# Bruggeman conductivity and threshold of a metal-filled adhesive

I want the effective conductivity $\sigma$ of a joint made of coated metal grains in a poorly conducting binder, as a function of the metal volume fraction $f$. I also want the fraction at which the joint starts to conduct when the binder becomes an insulator.

## 1. Premises and conventions

- Conduction is steady and ohmic: $\mathbf J=\sigma_{\rm loc}\mathbf E$, $\mathbf E=-\nabla\Phi$, $\nabla\cdot\mathbf J=0$. Each material is isotropic.
- Potential and normal current density are continuous at each interface. There is thus no contact resistance.
- The joint is filled by two kinds of randomly mixed spherical grains. Kind 1 is metal, with conductivity $\sigma_1$ and volume fraction $f$. Kind 2 is binder, with conductivity $\sigma_2$ and volume fraction $1-f$. I take $\sigma_1>\sigma_2>0$ and $0<f<1$, and let $\sigma_2\to0^+$ at the end.
- Effective-medium premise: the surroundings of each grain, of either kind, are replaced by a uniform medium of the unknown conductivity $\sigma>0$, with one and the same uniform field $\mathbf E_0=E_0\hat{\mathbf z}$ far away.
- The effective conductivity is defined by volume averages over the joint, $\langle\mathbf J\rangle=\sigma\langle\mathbf E\rangle$.

Polar coordinates $r,\theta$ are centred on the grain under study, with $\theta$ measured from $\hat{\mathbf z}$.

## 2. A coated grain has one equivalent conductivity

My metal grain has a core of conductivity $\kappa_c$ and radius $a$, and a coating of conductivity $\kappa_s$ out to radius $R$. I write $v=(a/R)^3$ for the core's share of the grain volume.

In each region I need a solution of Laplace's equation proportional to $\cos\theta$. The two radial functions are $r$ and $r^{-2}$, and regularity at the centre removes the second one in the core:

$$\Phi_{\rm core}=-C\,r\cos\theta,\qquad \Phi_{\rm coat}=-\left(G\,r-\frac{H}{r^2}\right)\cos\theta .$$

Continuity of potential and of normal current at $r=a$ gives

$$C=G-\frac{H}{a^3},\qquad \kappa_c C=\kappa_s\left(G+\frac{2H}{a^3}\right).$$

I insert the first into the second and collect terms, which gives $(\kappa_c-\kappa_s)G=(\kappa_c+2\kappa_s)H/a^3$. Hence

$$\frac{H}{a^3}=\gamma G,\qquad \gamma=\frac{\kappa_c-\kappa_s}{\kappa_c+2\kappa_s}.$$

At the outer surface the potential is $-PR\cos\theta$ and the radial current density is $Q\cos\theta$, with

$$P=G(1-\gamma v),\qquad Q=\kappa_s G(1+2\gamma v).$$

A homogeneous sphere with inner field $P$ has the same surface potential, and its radial current density is $\sigma_1P\cos\theta$. The two grains therefore impose the same conditions on the outside if $\sigma_1=Q/P$:

$$\boxed{\;\sigma_1=\kappa_s\,\frac{\kappa_c+2\kappa_s+2v(\kappa_c-\kappa_s)}{\kappa_c+2\kappa_s-v(\kappa_c-\kappa_s)}\;}$$

The averages inside the grain must agree as well, because the definition of $\sigma$ uses them. With grain volume $V=4\pi R^3/3$ and outward normal $\mathbf n$, the divergence theorem gives

$$\frac1V\int\mathbf E\,dV=-\frac1V\oint\Phi\,\mathbf n\,dS,\qquad
\frac1V\int\mathbf J\,dV=\frac1V\oint\mathbf r\,(\mathbf J\cdot\mathbf n)\,dS .$$

The second identity uses $\nabla\cdot\mathbf J=0$. Contributions from the core surface cancel, since $\Phi$ and $\mathbf J\cdot\mathbf n$ are continuous there. With $\oint\cos^2\theta\,d\Omega=4\pi/3$, the averages are $P\hat{\mathbf z}$ and $Q\hat{\mathbf z}$. So the mean current density in the coated grain is $\sigma_1$ times its mean field, and I can treat the grain as homogeneous from here on.

## 3. One grain in the effective medium

Let the grain be of kind $i$, with $i=1$ or $2$, and let its mean field be $E_i\hat{\mathbf z}$. Outside it I write

$$\Phi_{\rm out}=-E_0\left(r-\beta_i\frac{R^3}{r^2}\right)\cos\theta ,$$

which has the required far field. The surface conditions at $r=R$ are

$$E_i=E_0(1-\beta_i),\qquad \sigma_iE_i=\sigma E_0(1+2\beta_i).$$

Eliminating $E_i$ gives $\sigma_i-\sigma=\beta_i(\sigma_i+2\sigma)$, so

$$\beta_i=\frac{\sigma_i-\sigma}{\sigma_i+2\sigma},\qquad
E_i=\frac{3\sigma}{\sigma_i+2\sigma}\,E_0 .$$

These potentials satisfy Laplace's equation and all the boundary conditions. By the uniqueness theorem for steady conduction they are the solution. The radius $R$ has dropped out of $E_i$, so grains of one kind may differ in size, provided that coated grains share the same $v$.

## 4. The self-consistency condition

The volume averages are sums over the two kinds:

$$\langle E\rangle=fE_1+(1-f)E_2,\qquad \langle J\rangle=f\sigma_1E_1+(1-f)\sigma_2E_2 .$$

The definition $\langle J\rangle=\sigma\langle E\rangle$ becomes

$$f(\sigma_1-\sigma)E_1+(1-f)(\sigma_2-\sigma)E_2=0 .$$

I insert the fields from section 3 and divide by $3\sigma E_0$, which is nonzero:

$$\boxed{\;f\,\frac{\sigma_1-\sigma}{\sigma_1+2\sigma}+(1-f)\,\frac{\sigma_2-\sigma}{\sigma_2+2\sigma}=0\;}$$

This reads $f\beta_1+(1-f)\beta_2=0$: the mean dipole coefficient vanishes. Since $E_i=E_0(1-\beta_i)$, it follows that $\langle E\rangle=E_0$. The far field seen by each grain is thus the mean field of the joint, which closes the scheme consistently.

The condition keeps its form when $(f,\sigma_1)$ and $(1-f,\sigma_2)$ are exchanged. Neither kind has been singled out as host.

## 5. Solving for the conductivity

I multiply by both denominators:

$$f(\sigma_1-\sigma)(\sigma_2+2\sigma)+(1-f)(\sigma_2-\sigma)(\sigma_1+2\sigma)=0 .$$

The two products expand to

$$(\sigma_1-\sigma)(\sigma_2+2\sigma)=\sigma_1\sigma_2+(2\sigma_1-\sigma_2)\sigma-2\sigma^2,$$

$$(\sigma_2-\sigma)(\sigma_1+2\sigma)=\sigma_1\sigma_2+(2\sigma_2-\sigma_1)\sigma-2\sigma^2 .$$

With weights $f$ and $1-f$, the first and last terms keep their coefficients. The linear term has the coefficient

$$b=f(2\sigma_1-\sigma_2)+(1-f)(2\sigma_2-\sigma_1)=(3f-1)\sigma_1+(2-3f)\sigma_2 .$$

So $2\sigma^2-b\sigma-\sigma_1\sigma_2=0$. The product of its roots is $-\sigma_1\sigma_2/2<0$, hence one root is positive and the other negative. The premise $\sigma>0$ selects

$$\boxed{\;\sigma=\frac{b+\sqrt{b^2+8\sigma_1\sigma_2}}{4},\qquad b=(3f-1)\sigma_1+(2-3f)\sigma_2\;}$$

Three checks follow from the self-consistency condition.

**Bounds.** Let $g(\sigma)=f\beta_1+(1-f)\beta_2$. At $\sigma=\sigma_2$ the second term vanishes and $g>0$. At $\sigma=\sigma_1$ the first vanishes and $g<0$. The positive root therefore lies between $\sigma_2$ and $\sigma_1$.

**Monotonic growth.** Differentiation gives $\partial\beta_i/\partial\sigma=-3\sigma_i/(\sigma_i+2\sigma)^2<0$, so $g$ falls with $\sigma$. Its derivative with respect to $f$ is $\beta_1-\beta_2>0$. Hence $d\sigma/df=-(\partial g/\partial f)/(\partial g/\partial\sigma)>0$: more metal raises the conductivity.

**Few metal grains.** At $f=0$ the square root equals $\sigma_1+2\sigma_2$, and differentiating the solution gives

$$\left.\frac{d\sigma}{df}\right|_{f=0}=3\sigma_2\,\frac{\sigma_1-\sigma_2}{\sigma_1+2\sigma_2}.$$

This is $3\sigma_2$ times the dipole coefficient of one metal sphere in pure binder.

## 6. Insulating binder: the threshold

Now I let $\sigma_2\to0^+$ at fixed $f$. Then $b\to(3f-1)\sigma_1$, the product $\sigma_1\sigma_2$ vanishes, and the square root tends to $|3f-1|\sigma_1$. Therefore

$$\boxed{\;\sigma\to\begin{cases}\dfrac{3f-1}{2}\,\sigma_1, & f>\tfrac13,\\ 0, & f\le\tfrac13 .\end{cases}\;}$$

The same threshold can be read from the fields. If $\sigma_2=0$ and $\sigma>0$, then $\beta_2=-1/2$ and the condition becomes

$$f\,\frac{\sigma_1-\sigma}{\sigma_1+2\sigma}=\frac{1-f}{2}.$$

As $\sigma$ runs from $0$ to $\sigma_1$, the left side falls steadily from $f$ to $0$. A positive solution exists if and only if $f>(1-f)/2$, that is $f>1/3$.

Above the threshold the limiting fields are

$$\frac{E_1}{E_0}=\frac{3f-1}{2f},\qquad \frac{E_2}{E_0}=\frac32 .$$

Their weighted sum is $(3f-1)/2+3(1-f)/2=1$, as required. As $f$ falls to $1/3$, the binder's share of the mean field, $3(1-f)/2$, rises to one. No field is left in the metal, and the current stops.

## 7. What a small binder conductivity does

A real positive $\sigma_2$ replaces the zero below threshold and rounds the corner. I take the leading behaviour for $\sigma_2/\sigma_1\to0$ in three cases.

**Below threshold.** Here $b$ is negative for small $\sigma_2$, so I multiply and divide the solution by $\sqrt{b^2+8\sigma_1\sigma_2}-b$:

$$\sigma=\frac{2\sigma_1\sigma_2}{\sqrt{b^2+8\sigma_1\sigma_2}-b}.$$

The denominator tends to $2(1-3f)\sigma_1$. Hence

$$\frac{\sigma}{\sigma_2}\to\frac{1}{1-3f}\qquad(f<\tfrac13).$$

**At threshold.** For $f=1/3$ the coefficient is $b=\sigma_2$. The term $8\sigma_1\sigma_2$ then dominates under the root, and

$$\frac{\sigma}{\sqrt{\sigma_1\sigma_2}}\to\frac{1}{\sqrt2}.$$

**Above threshold.** I differentiate $2\sigma^2-b\sigma-\sigma_1\sigma_2=0$ with respect to $\sigma_2$ and set $\sigma_2=0$. With $b_0=(3f-1)\sigma_1$ and $\sigma=b_0/2$ there,

$$(4\sigma-b_0)\frac{d\sigma}{d\sigma_2}=\sigma_1+(2-3f)\sigma
\quad\Rightarrow\quad
\frac{d\sigma}{d\sigma_2}=\frac{1}{3f-1}+\frac{2-3f}{2}=\frac{9f(1-f)}{2(3f-1)} .$$

To first order in $\sigma_2$ this gives

$$\sigma\simeq\frac{3f-1}{2}\sigma_1+\frac{9f(1-f)}{2(3f-1)}\sigma_2\qquad(f>\tfrac13).$$

For the width of the rounded corner I define its upper edge by $b=\sqrt{8\sigma_1\sigma_2}$, where the two terms under the root are equal. With $y=\sigma_2/\sigma_1$ and $f=1/3+\delta$, the coefficient is $b/\sigma_1=3\delta(1-y)+y$, so

$$\delta=\frac{\sqrt{8y}-y}{3(1-y)} .$$

The width shrinks as $\sqrt{y}$ when $y\to0$, which leaves the sharp corner of section 6.

The full solution of section 5 is compared here with the insulating-binder limit of section 6, as $\sigma/\sigma_1$ against $f$, for fixed ratios $\sigma_2/\sigma_1$ of 0.1, 0.01 and 0.001. The smaller the ratio, the more closely the curve follows the limit, and the rounding contracts towards the corner at $f=1/3$.

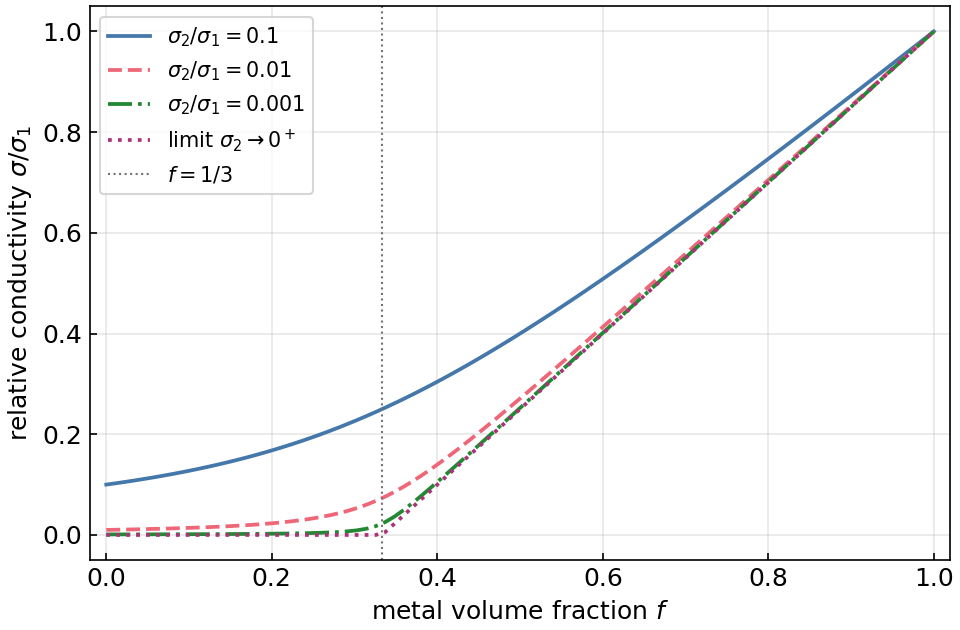

## 8. Illustration: a highly loaded joint

I take a model of silver-coated copper grains in acrylic. Its conductivities are assumed: 5 × 10⁷ S/m for the core, 6 × 10⁷ S/m for the coating and 10⁻¹⁰ S/m for the binder. The results are therefore those of the model.

The grains have an outer radius of 1000 nm and a coating of 50 nm. The metal volume fraction, coating included, is 0.55. The joint is 0.1 mm thick, with a pad area of 1 mm².

**Grain.** The core's volume share is $v=(1-t/R)^3$ for coating thickness $t$, which gives 0.857. The formula of section 2 then yields $\sigma_1=$ 5.14 × 10⁷ S/m, between the core and coating values.

**Joint.** The full solution of section 5 gives $\sigma=$ 1.67 × 10⁷ S/m, which is 0.325 of the grain conductivity. The first-order binder term is a fraction 1.03 × 10⁻¹⁷ of the insulating-binder result, so I can use $\sigma=\sigma_1(3f-1)/2$ here.

The same grains and binder at three loadings give:

| Metal volume fraction | Effective conductivity (S/m) |
|---|---|
| 0.30 | 1.00 × 10⁻⁹ |
| 1/3 | 0.0507 |
| 0.55 | 1.67 × 10⁷ |

The upper edge of the rounded corner lies at $\delta=$ 1.32 × 10⁻⁹ above $1/3$.

**Fields.** At the high loading the mean field in a metal grain is 0.591 of $E_0$, while the field in a binder grain is $3/2$ of $E_0$.

**Sensitivity to loading.** Above threshold with an insulating binder,

$$\frac{d\ln\sigma}{d\ln f}=\frac{3f}{3f-1},$$

which is 2.54 here. A small relative loss of metal fraction is multiplied by this factor in the conductivity.

**Resistance.** For uniform current between pads without contact resistance, thickness $L$ and area $S$ give

$$R_{\rm joint}=\frac{L}{\sigma S},$$

and the model joint has a resistance of **5.99 × 10⁻⁶ Ω**.